I examine the assumption that the core follows the outer electron instantaneously, which underlies the polarisation quantum defect of non-penetrating states. I use atomic units and a fixed nucleus. A nonrelativistic electron, distinguishable from the core electrons, occupies a hydrogenic state $\psi=R(r)Y_{lm}$ of $H=-\nabla^2/2-Z/r$, with $l\ge3$ and net core charge $Z$. My model core has an $S$ ground state and one $P$ level at excitation energy $\Delta$, so its static polarisability is $\alpha_d=2|\langle P_z|d_z|S\rangle|^2/\Delta$, with $\mathbf d$ its dipole operator. I take the coupling $-\mathbf d\cdot\mathbf f$, $\mathbf f=\mathbf r/r^3$, at all $r$ and work to second order in it.

\paragraph{Where the assumption enters.}
With $\omega_k=E_k-E_n$ for the eigenstates $k$ of $H$, continuum included, the shift is
\begin{equation}
E^{(2)}=-\frac{\alpha_d\Delta}{2}\sum_{k,i}\frac{|\langle k|f_i|\psi\rangle|^2}{\Delta+\omega_k}.
\end{equation}
Instantaneous response means dropping $\omega_k$ from the denominator. Instead I insert
\begin{equation}
\frac1{\Delta+\omega}=\frac1\Delta-\frac{\omega}{\Delta^2}+\frac{\omega^2}{\Delta^2(\Delta+\omega)}
\end{equation}
and define $S_p=\sum_{k,i}\omega_k^p|\langle k|f_i|\psi\rangle|^2$, obtaining
\begin{equation}
E^{(2)}=-\frac{\alpha_d}{2}S_0+\frac{\alpha_d}{2\Delta}S_1+E_{\rm rem}.
\end{equation}
Closure gives $S_0=\langle r^{-4}\rangle$, so the first term is the expectation value of the adiabatic potential $-\alpha_d/(2r^4)$.

\paragraph{First correction.}
Since $\partial_jf_i=(\delta_{ij}-3x_ix_j/r^2)/r^3$,
\begin{equation}
S_1=\frac12\sum_i\langle[f_i,[H,f_i]]\rangle=\frac12\sum_i\langle|\nabla f_i|^2\rangle=3\langle r^{-6}\rangle .
\end{equation}
The correction therefore acts as a repulsive potential $3\alpha_d/(2\Delta r^6)$. The hydrogenic moments are
\begin{equation}
\langle r^{-4}\rangle=\frac{Z^4(3n^2-L)}{2n^5A},\qquad
\langle r^{-6}\rangle=\frac{Z^6[35n^4-5n^2(6L-5)+3L(L-2)]}{8n^7AB},
\end{equation}
where $L=l(l+1)$, $A=(l-\frac12)l(l+\frac12)(l+1)(l+\frac32)$ and $B=(l-\frac32)(l-1)(l+2)(l+\frac52)$. Linearising $E=-Z^2/[2(n-\delta)^2]$ gives $\delta=-n^3E^{(2)}/Z^2$. Without $E_{\rm rem}$,
\begin{equation}
\delta=\delta_0\left[1-\frac{L}{3n^2}-\epsilon\left(1-\frac{6L-5}{7n^2}+\frac{3L(L-2)}{35n^4}\right)\right],
\end{equation}
\begin{equation}
\delta_0=\frac{3\alpha_dZ^2}{4A},\qquad \epsilon=\frac{35Z^2}{4\Delta B}.
\end{equation}
Setting $\epsilon=0$ recovers the adiabatic result $\delta=\delta_0+\delta_2/n^2$ with $\delta_2/\delta_0=-L/3$. To first order in $\epsilon$, the corrected coefficients obey
\begin{equation}
\tilde\delta_0=\delta_0(1-\epsilon),\qquad
\frac{\tilde\delta_2}{\tilde\delta_0}=-\frac L3+\frac{11L-15}{21}\,\epsilon .
\end{equation}

\paragraph{Remainder.}
The intermediate states have angular momentum $l\pm1$, so $\omega_k\ge\omega_{\min}=Z^2(n^{-2}-l^{-2})/2$. Provided $\Delta+\omega_{\min}>0$, $E_{\rm rem}$ is negative, and its magnitude relative to the first correction is at most
\begin{equation}
\eta=\frac{S_2}{S_1(\Delta+\omega_{\min})}.
\end{equation}
Because $\nabla^2f_i=0$ for $r>0$, I have $(H-E_n)f_i\psi=-\nabla f_i\cdot\nabla\psi$. Summing the squared norms gives
\begin{equation}
S_2=\int_0^\infty\left(4R'^2+\frac{LR^2}{r^2}\right)\frac{dr}{r^4},
\end{equation}
which converges for $l\ge3$.

\paragraph{Size for sodium $ng$ states.}
I set $Z=1$ and $l=4$, and represent Na$^+$ by the assumed parameters $\alpha_d=1.0$ and $\Delta=1.5$ in atomic units; the following numbers belong to this model. The correction lowers the series-limit defect by 1.99 percent, from $4.33 \times 10^{-4}$ to $4.24 \times 10^{-4}$. The ratio $\delta_2/\delta_0$ moves from $-6.67$ to $-6.47$.

For $5g$ the adiabatic shift, expressed as a frequency, is $-16.7$ GHz. The first correction is $+178$ MHz, or 1.07 percent of its magnitude. Here $\eta=0.143$, so dropping the assumption raises the model's $5g$ level, at second order in the coupling, by between 153 and 178 MHz.

The two bounds on this rise close in on each other as the core becomes faster, as the plot against $\Delta$ at fixed $\alpha_d=1.0$ and $Z=1$ shows. The upper bound is the first correction, which falls as $1/\Delta$, and the lower bound lies below it by the fraction $\eta$. Well below the assumed $\Delta=1.5$ the bounds spread apart, and the first correction alone no longer fixes the size of the effect.

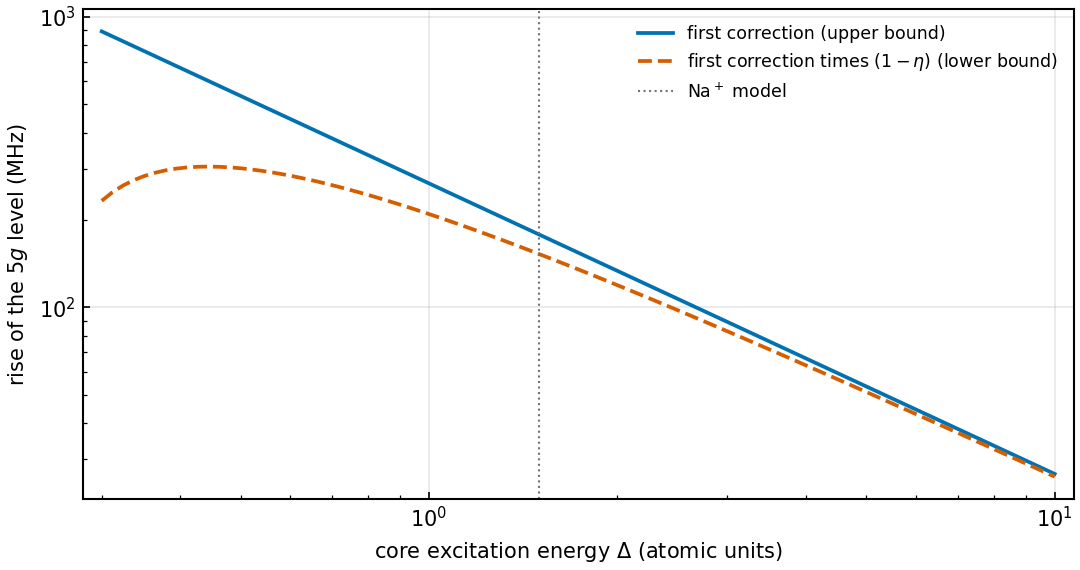

